# The optical phonon of diamond under [111] stress: a wrong factor of two and its repair

The attempt in section 2 is **wrong**. It mixes engineering and tensor shear strain and gives twice the correct splitting.

## 1. Premises

- The crystal has the diamond structure, point group $O_h$, with $x,y,z$ along the cubic axes.
- The zone-centre optical mode is the relative displacement $\mathbf u$ of the two sublattices, measured from their equilibrium in the strained crystal. At zero strain it is a $T_{2g}$ triplet of frequency $\omega_0$.
- Strain is homogeneous, elasticity is linear, and shifts are taken to first order in strain. Tension is positive.
- The strain tensor is $e_{ij}=\tfrac12(\partial_i w_j+\partial_j w_i)$, where $\mathbf w$ is the macroscopic displacement. The stress tensor is $\sigma_{ij}$.
- $C_{IJ}$ are the Voigt stiffnesses. The compliances $S_{IJ}$ form the inverse matrix:

$$S_{11}+2S_{12}=\frac1{C_{11}+2C_{12}},\qquad S_{11}-S_{12}=\frac1{C_{11}-C_{12}},\qquad S_{44}=\frac1{C_{44}}.$$

Strain adds a symmetric matrix $\Lambda$, linear in $e$, to the dynamical matrix $\omega_0^2\,\mathbb 1$. The strain components span $A_{1g}\oplus E_g\oplus T_{2g}$, and so do the products $u_iu_j$. Each shared representation gives one invariant, so there are three constants $p,q,r$:

$$\Lambda=\begin{pmatrix}
pe_{xx}+q(e_{yy}+e_{zz})&2re_{xy}&2re_{xz}\\
2re_{xy}&pe_{yy}+q(e_{zz}+e_{xx})&2re_{yz}\\
2re_{xz}&2re_{yz}&pe_{zz}+q(e_{xx}+e_{yy})
\end{pmatrix}.\tag{1}$$

Its eigenvalues are $\lambda=\omega^2-\omega_0^2$. To first order, $\Delta\omega=\lambda/(2\omega_0)$.

Two cases without shear serve as references.

**Hydrostatic strain.** With $e=\epsilon\,\mathbb 1$, all three eigenvalues equal $(p+2q)\epsilon$, and $\Delta V/V=3\epsilon$. The Grüneisen parameter is

$$\gamma=-\frac{d\ln\omega}{d\ln V}=-\frac{p+2q}{6\omega_0^2}.\tag{2}$$

**Stress $X$ along [001].** Here $e_{zz}=S_{11}X$ and $e_{xx}=e_{yy}=S_{12}X$, so $\Lambda$ is diagonal. The singlet ($\mathbf u\parallel z$) and the doublet have

$$\lambda_s=X(pS_{11}+2qS_{12}),\qquad \lambda_d=X\,[pS_{12}+q(S_{11}+S_{12})],$$

$$\lambda_s-\lambda_d=(p-q)(S_{11}-S_{12})X.\tag{3}$$

## 2. The attempt (wrong)

A film with normal $\mathbf n=(1,1,1)/\sqrt3$ carries a uniaxial stress $X$ along $\mathbf n$ and is free to deform laterally. Primes mark the wrong results.

**Step 1.** The stress is $\sigma_{ij}=Xn_in_j=X/3$ for all $i,j$.

**Step 2.** The normal strains are $e_{xx}=e_{yy}=e_{zz}=(S_{11}+2S_{12})X/3$.

**Step 3.** The shear strains are $e'_{xy}=e'_{yz}=e'_{xz}=S_{44}\sigma_{xy}=S_{44}X/3$.

**Step 4.** Insert these in (1). With $J$ the $3\times3$ matrix of ones,

$$\Lambda'=A\,\mathbb 1+B'(J-\mathbb 1),\qquad A=\tfrac13(p+2q)(S_{11}+2S_{12})X,\qquad B'=\tfrac23rS_{44}X.$$

**Step 5.** $J\mathbf n=3\mathbf n$, and $J\mathbf v=0$ for $\mathbf v\perp\mathbf n$. Hence $\lambda'_s=A+2B'$ and $\lambda'_d=A-B'$, and

$$\lambda'_s-\lambda'_d=2rS_{44}X\qquad\textbf{(wrong)}.\tag{4}$$

## 3. The symptom

Two checks fail to expose the error.

- *Degeneracy.* The stress lowers $O_h$ to $D_{3d}$, and $T_{2g}\to A_{1g}\oplus E_g$. Any nonzero $B'$ gives this singlet and doublet.
- *Mean shift.* The weighted mean is $(\lambda'_s+2\lambda'_d)/3=A=-2\gamma\omega_0^2\operatorname{tr}e$, in agreement with (2). The off-diagonal element drops out of the trace.

The **isotropic limit** ties $r$ to $p$ and $q$ and exposes the error. Rewrite (1) as

$$\Lambda=q\,(\operatorname{tr}e)\,\mathbb 1+2r\,e+(p-q-2r)\operatorname{diag}(e_{xx},e_{yy},e_{zz}).\tag{5}$$

The first two terms keep their form under any rotation. The last singles out the cubic axes and vanishes for $2r=p-q$.

The elastic law is isotropic for $C_{44}=(C_{11}-C_{12})/2$, that is, $S_{44}=2(S_{11}-S_{12})$.

A model solid that meets both conditions has no preferred direction, so its splitting must be the same for stress along [111] and along [001]. Yet (4) becomes

$$\lambda'_s-\lambda'_d=2(p-q)(S_{11}-S_{12})X,$$

which is twice (3). For $p\ne q$ this is a contradiction. No shear entered (3), so the shear step is the suspect.

## 4. The faulty line

The fault is in **step 3**. Hooke's law $\sigma_{ij}=\sum_{kl}C_{ijkl}e_{kl}$ sums over both $kl=xy$ and $kl=yx$. With $C_{xyxy}=C_{xyyx}=C_{44}$,

$$\sigma_{xy}=2C_{44}e_{xy}.\tag{6}$$

Voigt notation absorbs the 2 into the *engineering* shear strain:

$$e_6\equiv2e_{xy}=S_{44}\sigma_{xy}.$$

Step 3 therefore computed $e_6$ and called it $e_{xy}$. The off-diagonal element of (1) may be written $2re_{xy}$ or $re_6$. The attempt used $2re_6$.

Substituting back confirms this. By (6), the strain of step 3 requires shear stresses $2X/3$, while the normal stresses remain $X/3$. That tensor has principal values $5X/3$ along $\mathbf n$ and $-X/3$ twice in the plane. The attempt thus describes a film with a lateral load, contrary to the premise.

## 5. The mended derivation

Steps 1 and 2 stand. From (6),

$$e_{xy}=e_{yz}=e_{xz}=\tfrac12S_{44}\,\frac X3=\frac{S_{44}X}{6}.$$

Then (1) gives

$$\Lambda=A\,\mathbb 1+B(J-\mathbb 1),\qquad B=\tfrac13rS_{44}X=\tfrac12B'.$$

The eigenvectors are those of step 5. The $A_{1g}$ singlet vibrates along [111], and the $E_g$ doublet vibrates in the film plane:

$$\lambda_s=A+2B=\frac X3\left[(p+2q)(S_{11}+2S_{12})+2rS_{44}\right],$$

$$\lambda_d=A-B=\frac X3\left[(p+2q)(S_{11}+2S_{12})-rS_{44}\right].$$

The splitting is

$$\boxed{\lambda_s-\lambda_d=rS_{44}X,\qquad \omega_s-\omega_d=\frac{rX}{2\omega_0C_{44}}}\tag{7}$$

In the isotropic limit $rS_{44}=(p-q)(S_{11}-S_{12})$, so (7) coincides with (3), as required.

The errors of the attempt are $\lambda'_s-\lambda_s=2B$ and $\lambda'_d-\lambda_d=-B$. The splitting is doubled for any nonzero $r$ and $X$.

## 6. Size of the error in a diamond film

The film is given the compiled values of bulk diamond:

- $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa (Ioffe Institute, 300 K).
- Phonon wavenumber $\tilde\nu_0=\omega_0/(2\pi c)$ = 1332 cm⁻¹ (arXiv:cond-mat/0412643, temperature not stated).

The coupling constants are **assumed** model parameters: $p/\omega_0^2$ = −3, $q/\omega_0^2$ = −2 and $r/\omega_0^2$ = −2. They give $\gamma$ = 1.17. The shifts below belong to this model.

Take a compression $X$ = −2 GPa. The normal strains are $e_{xx}$ = −5.02 × 10⁻⁴. The tensor shear strain is $e_{xy}$ = −5.77 × 10⁻⁴, where the attempt used −0.00115.

It follows that $A/\omega_0^2$ = 0.00352 and $B/\omega_0^2$ = 0.00231. The wavenumber shifts are $\Delta\tilde\nu=\tilde\nu_0\lambda/(2\omega_0^2)$.

| Quantity (cm⁻¹) | Mended | Attempt (wrong) | Attempt minus mended |
|---|---|---|---|
| Singlet shift | 5.41 | 8.49 | 3.07 |
| Doublet shift | 0.81 | -0.73 | -1.54 |
| Splitting | 4.61 | 9.22 | 4.61 |
| Weighted mean shift | 2.34 | 2.34 | 0 |

The singlet shift is too large by 57 %. The doublet shift has the **wrong sign**: in this model $B<A<2B$, so $A-B$ is positive while $A-2B$ is negative.

The mended and the wrong doublet lines run on opposite sides of zero, so the sign error persists at every compression. The plot shows the shifts against $X$ for the assumed $p/\omega_0^2$ = −3, $q/\omega_0^2$ = −2 and $r/\omega_0^2$ = −2, with the table's stress of −2 GPa marked. Both calculations share the line of the weighted mean, but the attempt puts the singlet and the doublet each twice as far from it.

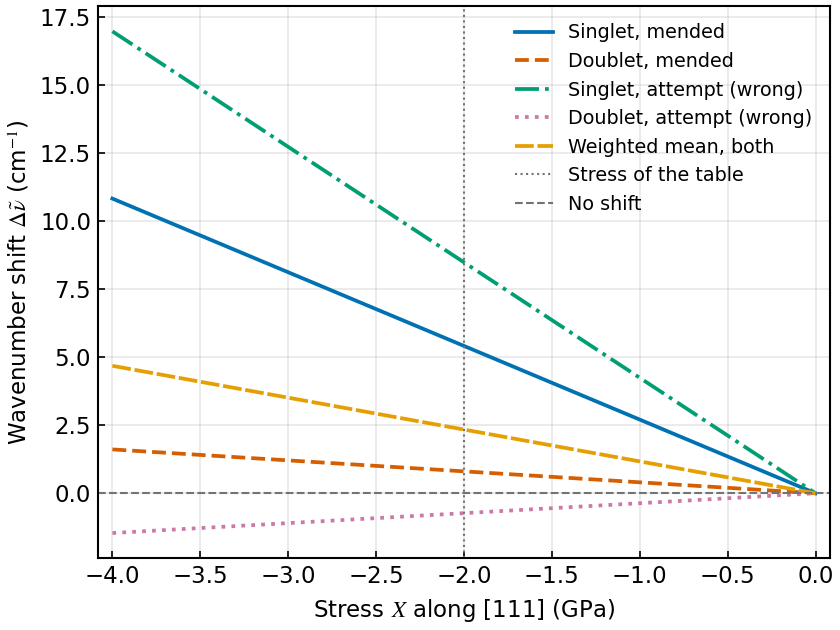

The error also carries into a stress determination. Read the mended shifts with the wrong formulas:

- The weighted mean returns the applied stress, -2.00 GPa.
- The splitting returns half of it, -1.00 GPa.
- The doublet alone returns 2.21 GPa, a tension in a film that is under compression.

With the mended formulas, all three readings return the applied stress.